\noindent Dear colleague,

The energy $E_0$ of the bottom of a band changes with the size of the atomic cell at a rate fixed by three quantities: the energy itself, the potential at the cell boundary, and the electron density there. I derive this relation, Fr\"ohlich's formula, twice: first from the radial differential equation, then from the minimum principle for the energy. I then use it to locate the minimum of $E_0$ in a model alkali metal, and set down what each derivation assumes.

\subsection*{The cell problem and the result}

I use Rydberg units. Lengths are in bohr, $a_0=0.05292$~nm, and energies in rydberg, $1~\mathrm{Ry}=13.61$~eV. Then $\hbar^2/2m=1$ and $e^2/4\pi\varepsilon_0=2$. The kinetic energy operator is $-\nabla^2$, and an electron at a distance $r$ from a unit positive charge has the potential energy $-2/r$, with the zero at infinity.

The model is the cellular method in the spherical form of Wigner and Seitz. The crystal has one ion per primitive cell. The cell is replaced by a sphere of radius $S$ and of the same volume, $\Omega=4\pi S^3/3$, and the periodicity of the state at zero wave vector is replaced by the condition that its radial derivative vanish on the surface.

Inside the sphere the electron moves in a real, local, spherical potential $V(r)$ that does not depend on energy. I take $rV(r)$ to be bounded and piecewise continuous on every finite range of $r$, and $V$ to be continuous near the radius at which we differentiate. Finally, $V(r)$ is one fixed function: a change of $S$ moves the boundary and leaves the potential at a given $r$ as it was.

The band bottom is an $s$ state. Its radial function $R_0(r)$, which I choose real, solves
\begin{equation}
-\frac{1}{r^2}\bigl(r^2R'\bigr)'+V(r)\,R=E\,R
\label{eq:radial}
\end{equation}
with $E=E_0$, is regular at the origin, and obeys
\begin{equation}
R_0'(S)=0 .
\label{eq:bc}
\end{equation}
A prime denotes a derivative with respect to $r$. The wave function normalised to one in the cell is
\begin{equation}
\psi_0(r)=\frac{R_0(r)}{\sqrt{4\pi N}},\qquad N=\int_0^S R_0^2\,r^2\,dr ,
\label{eq:norm}
\end{equation}
and the ratio of the probability density at the boundary to its mean value $1/\Omega$ is
\begin{equation}
\gamma=\Omega\,|\psi_0(S)|^2=\frac{S^3R_0(S)^2}{3N}.
\label{eq:gamma}
\end{equation}
The result to be proved is
\begin{equation}
\frac{dE_0}{dS}=\frac{3\gamma}{S}\,\bigl[V(S)-E_0\bigr].
\label{eq:result}
\end{equation}
Since $d\Omega/\Omega=3\,dS/S$, it can also be written as a volume derivative,
\begin{equation}
\Omega\,\frac{dE_0}{d\Omega}=\gamma\,\bigl[V(S)-E_0\bigr].
\label{eq:volume}
\end{equation}

\subsection*{First derivation: the radial equation}

For any energy $E$, eigenvalue or not, let $R(r,E)$ be the regular solution of \eqref{eq:radial} with $R(0,E)=1$. Integrating the equation twice from the origin gives
\begin{equation}
R(r,E)=1+\int_0^r\Bigl(t-\frac{t^2}{r}\Bigr)\bigl[V(t)-E\bigr]R(t,E)\,dt .
\label{eq:volterra}
\end{equation}
This is a Volterra equation with a bounded kernel, so its iteration converges uniformly on bounded ranges of $r$ and $E$. Each iterate is a polynomial in $E$, and therefore $R$ and $R'$ are analytic in $E$. I denote the energy derivative at fixed $r$ by a dot.

The cell radius does not occur in \eqref{eq:volterra}. It enters through the boundary condition, which now reads
\begin{equation}
R'\bigl(S,E_0(S)\bigr)=0 .
\label{eq:implicit}
\end{equation}
Thus $E_0(S)$ is a curve in the $(S,E)$ plane along which the function $R'(S,E)$ vanishes. Its slope follows from the two partial derivatives of that function.

The derivative with respect to the radius is $R''$. Written out, \eqref{eq:radial} is $R''+2R'/r=(V-E)R$. At the boundary the term in $R'$ vanishes, which leaves
\begin{equation}
R''(S,E_0)=\bigl[V(S)-E_0\bigr]R_0(S).
\label{eq:curv}
\end{equation}

For the derivative with respect to the energy, multiply \eqref{eq:radial} by $r^2$ and differentiate with respect to $E$. Because $V$ does not depend on $E$, the original and the differentiated equations are
\begin{equation}
\begin{aligned}
-\bigl(r^2R'\bigr)'+r^2(V-E)R&=0,\\
-\bigl(r^2\dot R'\bigr)'+r^2(V-E)\dot R&=r^2R .
\end{aligned}
\label{eq:pair}
\end{equation}
Multiply the second by $R$ and the first by $\dot R$, and subtract the first from the second. The potential drops out, and the remaining terms on the left form a total derivative:
\begin{equation}
\frac{d}{dr}\Bigl[r^2\bigl(\dot R\,R'-R\,\dot R'\bigr)\Bigr]=r^2R^2 .
\label{eq:wronskdiff}
\end{equation}
The bracket vanishes at the origin, where $R$, $R'$ and their energy derivatives are bounded. Integration over the cell therefore gives
\begin{equation}
S^2\bigl(\dot R\,R'-R\,\dot R'\bigr)_{r=S}=\int_0^S R^2\,r^2\,dr .
\label{eq:wronsk}
\end{equation}
At $E=E_0$ the first product is zero by \eqref{eq:bc}, and the right side is $N$. As $N$ is positive, neither $R_0(S)$ nor $\dot R'(S,E_0)$ can vanish. Hence $\gamma>0$, and
\begin{equation}
\dot R'(S,E_0)=-\frac{N}{S^2R_0(S)} .
\label{eq:slope}
\end{equation}

Both partial derivatives of $R'(S,E)$ are continuous where $V$ is continuous, and the one with respect to energy is not zero. By the implicit function theorem, $E_0(S)$ is then continuously differentiable. Differentiating \eqref{eq:implicit} along the curve gives
\begin{equation}
R''(S,E_0)+\dot R'(S,E_0)\,\frac{dE_0}{dS}=0 ,
\label{eq:chain}
\end{equation}
and with \eqref{eq:curv} and \eqref{eq:slope},
\begin{equation}
\frac{dE_0}{dS}=\frac{S^2R_0(S)^2}{N}\,\bigl[V(S)-E_0\bigr].
\label{eq:first}
\end{equation}
By \eqref{eq:gamma} the prefactor is $3\gamma/S$, and \eqref{eq:result} is proved.

\subsection*{Second derivation: the minimum principle}

This time I take $E_0$ to be the lowest level of the cell and compare two cells of different size, using the state of each to make a trial function for the other. For a sphere of radius $s$ and a real function $\phi$ with finite norm and finite kinetic integral, define
\begin{equation}
Q_s[\phi]=\frac{\int_{r<s}\bigl(|\nabla\phi|^2+V\phi^2\bigr)\,d^3r}{\int_{r<s}\phi^2\,d^3r}.
\label{eq:rayleigh}
\end{equation}
No boundary condition is imposed on $\phi$. For a smooth normalised $\phi$, Green's theorem puts the first variation in the form
\begin{equation}
\tfrac12\,\delta Q_s=\int_{r<s}\delta\phi\,\bigl(-\nabla^2+V-Q_s\bigr)\phi\,d^3r
+\oint_{r=s}\delta\phi\,\frac{\partial\phi}{\partial r}\,dA .
\label{eq:variation}
\end{equation}
At the minimum this vanishes for every $\delta\phi$. Variations that are zero on the surface give the Schr\"odinger equation, and the remaining ones then give $\partial\phi/\partial r=0$ on the surface. The minimum of $Q_s$ is thus the lowest level of our cell problem, with the condition \eqref{eq:bc} supplied by the minimisation itself. The ground state of a local potential in a connected region is nondegenerate and can be chosen positive. Since a rotation turns it into a positive ground state again, it is spherically symmetric.

Take two radii $a<b$, with normalised ground states $\psi_a$, $\psi_b$ and energies $E_a=E_0(a)$, $E_b=E_0(b)$. Call the shell between the two spheres $\Sigma$ and its volume $\Delta\Omega=4\pi(b^3-a^3)/3$. The statement $Q_s[\psi_s]=E_s$ can be written as
\begin{equation}
\int_{r<s}\Bigl[|\nabla\psi_s|^2+(V-E_s)\psi_s^2\Bigr]d^3r=0,\qquad s=a,\,b .
\label{eq:zero}
\end{equation}

For the larger cell, choose the trial function $\phi$ that equals $\psi_a$ inside the smaller sphere and keeps the constant value $\psi_a(a)$ throughout the shell. It is continuous and has a finite kinetic integral, so it is admissible. Its squared norm is $1+\psi_a(a)^2\Delta\Omega$. In the numerator of $Q_b[\phi]-E_a$ the inner sphere contributes nothing, by \eqref{eq:zero}, and in the shell the gradient is zero. Since $E_b\le Q_b[\phi]$,
\begin{equation}
E_b-E_a\le\frac{\psi_a(a)^2\int_\Sigma(V-E_a)\,d^3r}{1+\psi_a(a)^2\,\Delta\Omega}.
\label{eq:upper}
\end{equation}

For the smaller cell, choose $\psi_b$ cut off at $r=a$. This is admissible because trial functions need not obey a boundary condition. Its squared norm is $1-w$, where $w=\int_\Sigma\psi_b^2\,d^3r$ is the probability in the shell and $0<w<1$. By \eqref{eq:zero}, the integral over the inner sphere is minus the integral over the shell, so that
\begin{equation}
Q_a[\psi_b]-E_b=-\frac{1}{1-w}\int_\Sigma\Bigl[|\nabla\psi_b|^2+(V-E_b)\psi_b^2\Bigr]d^3r .
\label{eq:cut}
\end{equation}
Now use $E_a\le Q_a[\psi_b]$ and reverse the signs. The gradient term is not negative, so leaving it out preserves the inequality:
\begin{equation}
E_b-E_a\ge\frac{1}{1-w}\int_\Sigma(V-E_b)\,\psi_b^2\,d^3r .
\label{eq:lower}
\end{equation}

The energy difference is now enclosed from both sides. To pass to the limit I take as a premise that $E_0(s)$ is continuous in $s$, and $\psi_s(r)$ jointly continuous in $s$ and $r$, near $r=s=S$. Divide both bounds by $b-a$ and let the shell shrink onto $S$, either with $a=S$ or with $b=S$. Both denominators tend to one, and $\Delta\Omega/(b-a)$ tends to $4\pi S^2$. By the mean value theorem, each numerator is $\Delta\Omega$ times a quantity that tends to $\psi_0(S)^2[V(S)-E_0]$. The upper and lower bounds have the same limit, so the right and left derivatives of $E_0$ exist and are both equal to
\begin{equation}
\frac{dE_0}{dS}=4\pi S^2\,\psi_0(S)^2\,\bigl[V(S)-E_0\bigr].
\label{eq:second}
\end{equation}
With $4\pi S^2=3\Omega/S$ this is again \eqref{eq:result}.

You can read the meaning of each factor from \eqref{eq:upper}. A thin added shell takes the probability $\gamma\,d\Omega/\Omega$ away from the rest of the cell. That share of the state had the mean energy $E_0$, and in the shell it has the potential energy $V(S)$ and no kinetic energy.

\subsection*{The stationary point}

Because $\gamma>0$, the slope of $E_0(S)$ has the sign of $V(S)-E_0$. Expansion lowers the band bottom when it lies above the boundary potential and raises it when it lies below. The necessary and sufficient condition for $E_0$ to be stationary at a radius $S_*$ is
\begin{equation}
E_0(S_*)=V(S_*).
\label{eq:stationary}
\end{equation}
Suppose that $V$ is differentiable there. The first derivation shows that $\gamma$ is a differentiable function of $S$, so we may differentiate \eqref{eq:result} once more. The terms containing $V-E_0$ or $dE_0/dS$ vanish at $S_*$, and with $\gamma_*=\gamma(S_*)$,
\begin{equation}
\frac{d^2E_0}{dS^2}\bigg|_{S_*}=\frac{3\gamma_*}{S_*}\,V'(S_*).
\label{eq:secondderiv}
\end{equation}

For a monovalent metal I add the premise that the electron feels the field of the ion in its own cell and no other, and that the boundary lies outside the ion core. Then $V(r)=-2/r$ near the boundary, and
\begin{equation}
E_0(S_*)=-\frac{2}{S_*},\qquad
\frac{d^2E_0}{dS^2}\bigg|_{S_*}=\frac{6\gamma_*}{S_*^3}>0 .
\label{eq:mono}
\end{equation}
Every stationary point outside the core is therefore a strict minimum. There is at most one, since two minima would enclose a maximum. The core determines where the minimum falls, but whatever the core, the point $(S_*,E_0)$ lies on the curve $E=-2/S$.

\subsection*{A model alkali metal}

Take a monovalent ion with an empty core,
\begin{equation}
V(r)=\begin{cases}0,& r<r_c,\\ -2/r,& r>r_c,\end{cases}
\label{eq:core}
\end{equation}
with an assumed core radius $r_c=1.7$~bohr, and let $E_0$ be the lowest level. All the numbers below belong to this model.

We can bracket the minimum before solving anything. For $S>r_c$, a constant trial function in \eqref{eq:rayleigh} gives the average of $V$ over the cell. A constant is not an eigenfunction, so the bound is strict:
\begin{equation}
E_0(S)<-\frac{3}{S}+\frac{3r_c^2}{S^3}.
\label{eq:mean}
\end{equation}
For $S\ge\sqrt3\,r_c$ the right side is at or below $-2/S$, and $E_0$ rises with $S$. At $S=r_c$ the potential is zero throughout the cell and $E_0=0$. The root of \eqref{eq:implicit} is continuous in $S$ across the step, because $R'$ is continuous there and $\dot R'\neq0$. Just outside the core, $E_0$ therefore lies above $-2/S$ and falls with $S$. It follows that the minimum exists and lies between $r_c$ and $\sqrt3\,r_c=2.94$~bohr.

To find it, put $u=rR$ and $E=-\kappa^2$, which turns \eqref{eq:radial} into $u''=(\kappa^2+V)u$. Up to a constant factor, the regular solution is
\begin{equation}
u(r)=\begin{cases}\sinh\kappa r,& r<r_c,\\
A\,M_{1/\kappa,\,1/2}(2\kappa r)+B\,W_{1/\kappa,\,1/2}(2\kappa r),& r>r_c,\end{cases}
\label{eq:solution}
\end{equation}
where $M$ and $W$ are the Whittaker functions, which are independent when $1/\kappa$ is not an integer. Continuity of $u$ and $u'$ at $r_c$ fixes $A$ and $B$. The boundary condition and the density ratio become
\begin{equation}
S\,u'(S)=u(S),\qquad \gamma=\frac{S\,u(S)^2}{3\int_0^S u^2\,dr}.
\label{eq:ubc}
\end{equation}

The table gives the lowest energy that satisfies \eqref{eq:ubc} at three radii. The fifth column is the slope from \eqref{eq:result}, which uses the solution at one radius. The sixth is the difference quotient $[E_0(S+\delta)-E_0(S-\delta)]/2\delta$, from two further eigenvalues with $\delta=0.001$~bohr. The two slopes agree.

\begin{center}
\begin{tabular}{cccccc}
\hline
$S$ & $E_0$ & $V(S)$ & $\gamma$ & formula & quotient\\
(bohr) & (Ry) & (Ry) & & (Ry/bohr) & (Ry/bohr)\\
\hline
2.5 & $-0.6807$ & $-0.8000$ & $1.153$ & $-0.1651$ & $-0.1651$\\
3.0 & $-0.7011$ & $-0.6667$ & $1.091$ & $0.0376$ & $0.0376$\\
3.5 & $-0.6676$ & $-0.5714$ & $1.020$ & $0.0841$ & $0.0841$\\
\hline
\end{tabular}
\end{center}

The slope changes sign between the first two rows. By \eqref{eq:mono}, we locate the minimum by putting $S=2/\kappa^2$ in the boundary condition and solving for $\kappa$. This gives
\begin{equation}
S_*=2.839~\text{bohr},\qquad E_0(S_*)=-0.7044~\text{Ry},\qquad \gamma_*=1.113.
\label{eq:numbers}
\end{equation}
The curvature $6\gamma_*/S_*^3$ is $0.292$~Ry/bohr$^2$, and the second difference of the eigenvalues with a step of 0.01~bohr gives $0.292$~Ry/bohr$^2$.

The energy $E_0$ at the three tabulated radii and at $S_*$ is plotted against $S$ for $r_c=1.7$~bohr, together with the boundary potential $-2/S$ and the parabola about the minimum that has the curvature \eqref{eq:mono}. The boundary potential passes through the minimum: the band bottom lies above it at smaller radii, where $E_0$ falls with $S$, and below it at larger radii, where $E_0$ rises. Away from $S_*$ the eigenvalues climb faster than the parabola under compression and more slowly under expansion.

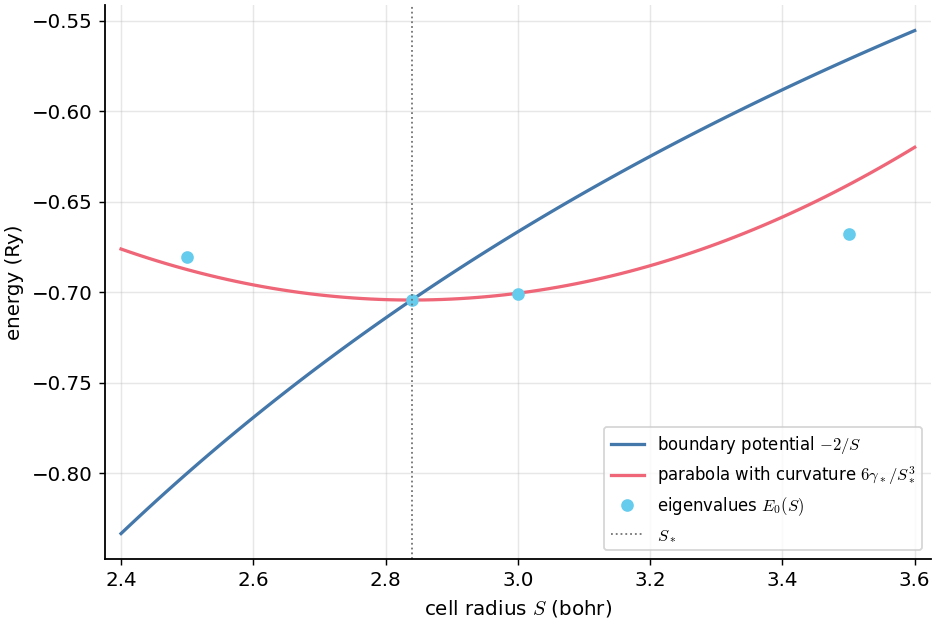

The bounds of the second derivation can be evaluated for a thick shell. For $a=3.0$~bohr and $b=3.5$~bohr, \eqref{eq:lower} and \eqref{eq:upper} confine $E_b-E_a$ between $0.0327$ and $0.0340$~Ry, and the eigenvalues give $0.0335$~Ry.

In laboratory units, the volume derivative \eqref{eq:volume} at $S=3.5$~bohr is $1.34$~eV. To first order, a reduction of the volume by one per cent lowers the band bottom there by $13.4$~meV. At $S_*$ the first-order shift is zero.

\subsection*{What each route assumes}

Both routes use a spherical cell with zero radial derivative on its surface, and a real, local, spherical potential that is independent of energy and of $S$ and continuous at the boundary. Neither differentiates the potential, so the step at $r_c$ in \eqref{eq:core} is allowed for any $S\neq r_c$. Neither requires the wave function to be flat or $\gamma$ to equal one. The Coulomb form of $V$ plays no part in either proof; it enters when \eqref{eq:stationary} is specialised to \eqref{eq:mono}.

The first route rests on the reduction to an ordinary differential equation whose regular solution is fixed at the origin, without reference to the cell. It uses that solution at energies off the eigenvalue, and it needs the energy independence of $V$ in \eqref{eq:pair}. It proves that $E_0(S)$ is differentiable and that $\gamma$ is positive. It makes no use of the number of nodes, so it holds for every $s$ level that obeys \eqref{eq:bc}. In particular, it covers a valence state that lies above the core states of a deep potential.

You can check this on the excited levels of a constant potential $V_0$. There $R=\sin(kr)/kr$, the boundary condition is $\tan x=x$ with $x=kS>0$, and $E=V_0+x^2/S^2$. The norm is $N=S\sin^2x/2k^2$, so \eqref{eq:gamma} gives $\gamma=2/3$ for each of these levels. Equation \eqref{eq:result} then yields the slope $-2x^2/S^3$, which is the derivative of $V_0+x^2/S^2$.

The second route rests on the minimum principle, and so, in the form given, it assumes that the band bottom is the lowest level of the cell. That is the case for the empty-core model, where I defined $E_0$ as that level. Spherical symmetry enters through the constant continuation into the shell, which needs $\psi_a$ to have one value over the whole surface. The route takes the continuity of the ground state and its energy in the radius as a premise, and deduces differentiability from it. It needs no solution off the eigenvalue and no energy derivative. It also gives more than the slope: the inequalities \eqref{eq:upper} and \eqref{eq:lower} hold for any two radii, without the continuity premise.

The shared premise of a fixed potential enters the first route when \eqref{eq:volterra} is taken to be free of $S$, and the second when the same $V$ is used in both cells. To relax it, let the potential be $V(r;\sigma)$, with a bounded and continuous derivative with respect to a parameter $\sigma$, and set $\sigma=S$ after differentiating. The change of the boundary at fixed $\sigma$ is given by \eqref{eq:result}, and the change of $\sigma$ at fixed boundary by the Hellmann--Feynman theorem. Their sum is
\begin{equation}
\frac{dE_0}{dS}=\frac{3\gamma}{S}\bigl[V(S;S)-E_0\bigr]
+\int_{r<S}\psi_0^2\,\frac{\partial V}{\partial\sigma}\bigg|_{\sigma=S}\,d^3r .
\label{eq:general}
\end{equation}
A zero of energy that moves with the volume is such a dependence. If you refer the band bottom of the monovalent model to the boundary potential, the quantity you follow is $E_0+2/S$, and its slope at $S_*$ is $-2/S_*^2$. The minimum at $E_0=-2/S_*$ is therefore a statement about energies counted from the fixed zero of the ionic potential at infinity.

\medskip
\noindent With best regards,\\
your colleague in theory